\section*{Why do rotations of the magnetisation converge so slowly in non-collinear SCF?}

\textbf{Question.} I iterate the magnetisation density $\mathbf m(\mathbf r)$ of a ferromagnet in non-collinear LSDA, without spin-orbit coupling, by linear mixing. The residual is governed by $1-\chi_0K$, with $\chi_0$ the Kohn--Sham response and $K$ the exchange-correlation kernel. Why does a global rotation of $\mathbf m$ give the eigenvalue zero? How large does the eigenvalue become when an anisotropy or a long spin spiral makes the rotation cost energy? I would like a number for a spiral in fcc Ni, obtained from its spin stiffness.

\bigskip
\textbf{Answer.} The eigenvalue is the curvature of the energy with respect to the tilt angle, divided by $\int|\mathbf m|\,b\,d^3r$, where $b$ is the strength of the exchange field. The derivation follows.

\subsection*{1. Conventions and premises}

Let $\mathbf m=\sum_i f_i\,\psi_i^\dagger\boldsymbol\sigma\psi_i$, so that $\mathbf m$ counts spins and its integral is the spin moment in Bohr magnetons for $g=2$. The Kohn--Sham Hamiltonian is
\begin{equation}
H=-\frac{\hbar^2\nabla^2}{2m_e}+v(\mathbf r)+\mathbf W(\mathbf r)\cdot\boldsymbol\sigma ,
\end{equation}
with Fermi occupations at fixed temperature and chemical potential. Self-consistency requires $\mathbf W=\mathbf B_{xc}=\delta E_{xc}/\delta\mathbf m$.

The reference state is a stable ferromagnet with $\mathbf m=|\mathbf m|\hat{\mathbf z}$. In LSDA $E_{xc}=\int e(n,|\mathbf m|)\,d^3r$, hence
\begin{equation}
\mathbf B_{xc}=-b\,\hat{\mathbf m},\qquad b=-\frac{\partial e}{\partial|\mathbf m|} .
\end{equation}
I assume $b>0$ and $|\mathbf m|>0$. A small $\delta\mathbf m\perp\mathbf m$ leaves $|\mathbf m|$ unchanged to first order and turns $\hat{\mathbf m}$ by $\delta\mathbf m/|\mathbf m|$. The transverse kernel is therefore local:
\begin{equation}
K_\perp=-\frac{b}{|\mathbf m|} .
\end{equation}

Without spin-orbit coupling, a spin rotation by $\pi$ about $\hat{\mathbf z}$ preserves the reference state and reverses every transverse field. Transverse changes therefore decouple, to linear order, from changes of $n$ and of $|\mathbf m|$. When an anisotropy is added below, I keep this decoupling as a premise. From here on $\chi_0$ and $K$ denote the transverse blocks, and $\chi_0$ is taken to be invertible.

\subsection*{2. The global rotation is a null vector}

Rotating $\mathbf W$ rigidly in spin space rotates the output magnetisation by the same angle, because the rest of $H$ does not act on spin. For an infinitesimal rotation vector $\boldsymbol\omega$ this reads
\begin{equation}
\chi_0\,(\boldsymbol\omega\times\mathbf B_{xc})=\boldsymbol\omega\times\mathbf m .
\end{equation}
The kernel turns the rotated magnetisation into the rotated field:
\begin{equation}
K(\boldsymbol\omega\times\mathbf m)=-\frac{b}{|\mathbf m|}\,\boldsymbol\omega\times\mathbf m=\boldsymbol\omega\times\mathbf B_{xc} .
\end{equation}
Inserting the second relation into the first gives
\begin{equation}
(1-\chi_0K)(\boldsymbol\omega\times\mathbf m)=0 .
\end{equation}
This is the Goldstone mode. Its two independent directions are the tilts towards $x$ and $y$. I assume that they span the whole null space.

\subsection*{3. From the residual to the energy}

Let $\Omega[v,\mathbf W]$ be the grand potential of the Kohn--Sham electrons. It is concave, with $\delta\Omega/\delta\mathbf W=\mathbf m$ and second derivative $\chi_0$. Its Legendre transform
\begin{equation}
T[n,\mathbf m]=\max_{v,\mathbf W}\Big(\Omega-\int vn\,d^3r-\int\mathbf W\cdot\mathbf m\,d^3r\Big)
\end{equation}
has $\delta T/\delta\mathbf m=-\mathbf W$ and the transverse second derivative $A=-\chi_0^{-1}$, which is positive. Adding $E_{xc}$ gives the transverse Hessian of the total energy. The external and Hartree energies depend on $n$ and do not contribute to this block:
\begin{equation}
\mathcal H=A-P,\qquad P=-K=\frac{b}{|\mathbf m|}>0 .
\end{equation}
Since $\chi_0K=A^{-1}P$,
\begin{equation}
1-\chi_0K=A^{-1}\mathcal H .
\end{equation}
An eigenvector $u$ with eigenvalue $\lambda$ thus obeys $\mathcal Hu=\lambda Au=\lambda(\mathcal H+P)u$, or
\begin{equation}
\mathcal Hu=\mu Pu,\qquad \mu=\frac{\lambda}{1-\lambda} .
\end{equation}
Stability means $\mathcal H\ge0$, and $A^{-1}P$ has positive eigenvalues, so $0\le\lambda<1$. With $(u,w)=\int u\cdot w\,d^3r$, the lowest $\mu$ is the minimum of $(u,\mathcal Hu)/(u,Pu)$.

\subsection*{4. Lifting the zero}

Now let a weak perturbation make rotations cost energy. It enters through $T$, so $P$ keeps its local form. Let $v$ be the lowest eigenvector, and assume that it stays isolated from the higher modes and tends to a rotation $u_0=|\mathbf m|\hat{\mathbf e}$, with $\hat{\mathbf e}\perp\hat{\mathbf z}$, as the perturbation vanishes. For a spiral of wave vector $\mathbf q$, $\hat{\mathbf e}(\mathbf r)$ turns with phase $\mathbf q\cdot\mathbf r$, and the limit is taken after undoing this turn. In both cases
\begin{equation}
N\equiv(u_0,Pu_0)=\int|\mathbf m|\,b\,d^3r .
\end{equation}
Define the tilt angle $\theta$ of a transverse magnetisation $\mathbf m_\perp$ by $(u_0,P\mathbf m_\perp)=N\theta$, and let $E(\theta)$ be the lowest energy at that tilt. The first variation vanishes at self-consistency, so
\begin{equation}
E(\theta)=E(0)+\tfrac12E''\theta^2+\dots,\qquad E''=\min_{(u_0,Pu)=N}(u,\mathcal Hu) .
\end{equation}

Two bounds fix $\mu$:
\begin{itemize}
\item The minimiser $u$ satisfies $(u,Pu)\ge N$ by the Cauchy--Schwarz inequality. Using it as a trial vector gives $\mu\le E''/N$.
\item Scale $v$ so that $(u_0,Pv)=N$. It is then admissible in the minimum, so $\mu\,(v,Pv)=(v,\mathcal Hv)\ge E''$, and $\mu\ge E''/(v,Pv)$.
\end{itemize}
As $v\to u_0$, $(v,Pv)\to N$ and the bounds meet. Because $\lambda=\mu/(1+\mu)$, the leading order is
\begin{equation}
\boxed{\;\lambda=\frac{E''(0)}{\int|\mathbf m|\,b\,d^3r}\;}
\end{equation}
Energy and integral refer to the same volume, here one atom. If $b$ is uniform, the exchange splitting is $\Delta=2b$. With $M=\int|\mathbf m|\,d^3r$ per atom, the denominator is $M\Delta/2$.

\textbf{Uniaxial anisotropy.} For $E=K_a\sin^2\theta$ with $K_a>0$, $E''(0)=2K_a$ and
\begin{equation}
\lambda=\frac{4K_a}{M\Delta} .
\end{equation}

\textbf{Long spin spiral.} Let the moments lie on a cone of small angle $\theta$ and turn with $\mathbf q$. The energy cost per atom is $E''\theta^2/2$. The spin along $z$ falls by $(M/2)(1-\cos\theta)\simeq M\theta^2/4$ in units of $\hbar$. Define the stiffness $D$ by setting the cost per unit of reversed spin equal to $Dq^2$ at small $q$. Then $Dq^2=2E''/M$, and
\begin{equation}
\lambda=\frac{MDq^2/2}{M\Delta/2}=\frac{Dq^2}{\Delta} .
\end{equation}

\subsection*{5. What this does to mixing}

Linear mixing with fraction $\alpha$ multiplies the error along $v$ by $1-\alpha\lambda$ per step. The number of steps per factor of ten is
\begin{equation}
n_{10}=\frac{\ln 10}{-\ln(1-\alpha\lambda)} .
\end{equation}
A preconditioner that multiplies the residual's component along $v$ by $1/\lambda$ removes this error in one step of the linearised iteration with $\alpha=1$.

\subsection*{6. A spiral in a model of fcc Ni}

To obtain $D$, I assume classical unit vectors $\mathbf e_i$ on the fcc lattice, with energy $-J\,\mathbf e_i\cdot\mathbf e_j$ per nearest-neighbour pair, and fix $J$ by the mean-field Curie temperature. Each atom has 12 neighbours and feels the field $12J\langle\mathbf e\rangle$. Linear response of a classical unit vector gives $\langle\mathbf e\rangle=12J\langle\mathbf e\rangle/(3k_BT_C)$, so $J=k_BT_C/4$.

On the cone, $\mathbf e_i\cdot\mathbf e_j=\cos^2\theta+\sin^2\theta\cos(\mathbf q\cdot\mathbf R)$ for neighbours separated by $\mathbf R$. The cost per atom is
\begin{equation}
\frac J2\sin^2\theta\sum_{\mathbf R}\big[1-\cos(\mathbf q\cdot\mathbf R)\big]\simeq\frac J2\,q^2a^2\sin^2\theta ,
\end{equation}
where $a$ is the cubic lattice constant and $\sum_{\mathbf R}(\mathbf q\cdot\mathbf R)^2=2q^2a^2$ was used. Thus $E''=Jq^2a^2$ and
\begin{equation}
\frac{D}{a^2}=\frac{2J}{M}=\frac{k_BT_C}{2M} .
\end{equation}

The inputs are $T_C=$ 627.5 K (compiled value, M. Pajda 2001), a spin moment of 0.57 $\mu_B$ per atom (compiled value, M. Ekholm 2018) and an assumed uniform splitting $\Delta=$ 0.6 eV. They give $J=$ 13.5 meV and $D/a^2=$ 47.4 meV.

For a spiral along a cube axis with a period of 20 lattice constants, $qa=2\pi/$20 $=$ 0.314, and
\begin{equation}
\lambda=\frac{D}{a^2}\,\frac{(qa)^2}{\Delta} .
\end{equation}
The result is $\lambda=$ 0.00780. Keeping the whole cosine sum in place of its $q^2$ term gives 0.00779. With $\alpha=$ 0.5, the error in this mode needs $n_{10}=$ 589 steps to fall by a factor of ten. These values belong to the model, since they rest on the assumed splitting and the mean-field nearest-neighbour exchange. Doubling the period divides $\lambda$ by four.

The spiral period is varied in the plot of $n_{10}$ for mixing fractions $\alpha=$ 0.1 and 0.5, with $T_C$, the spin moment and $\Delta=$ 0.6 eV held fixed. Both curves rise almost as the square of the period, and the smaller mixing fraction needs more steps throughout.

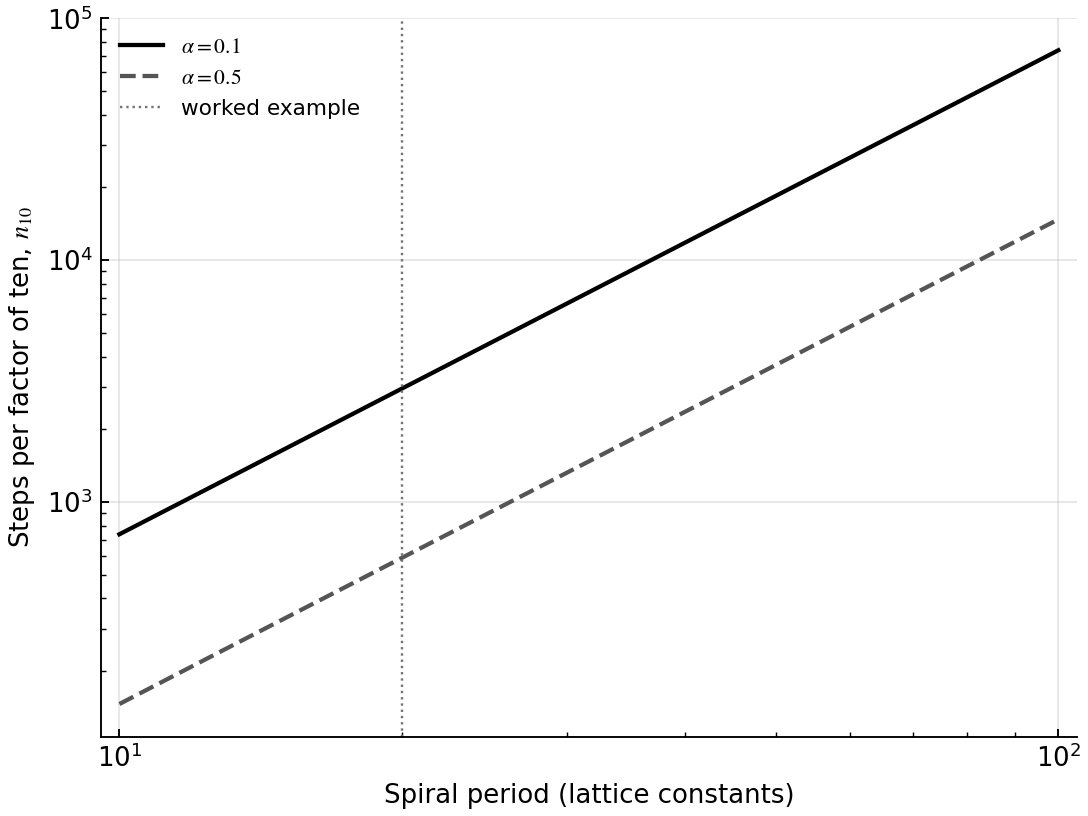

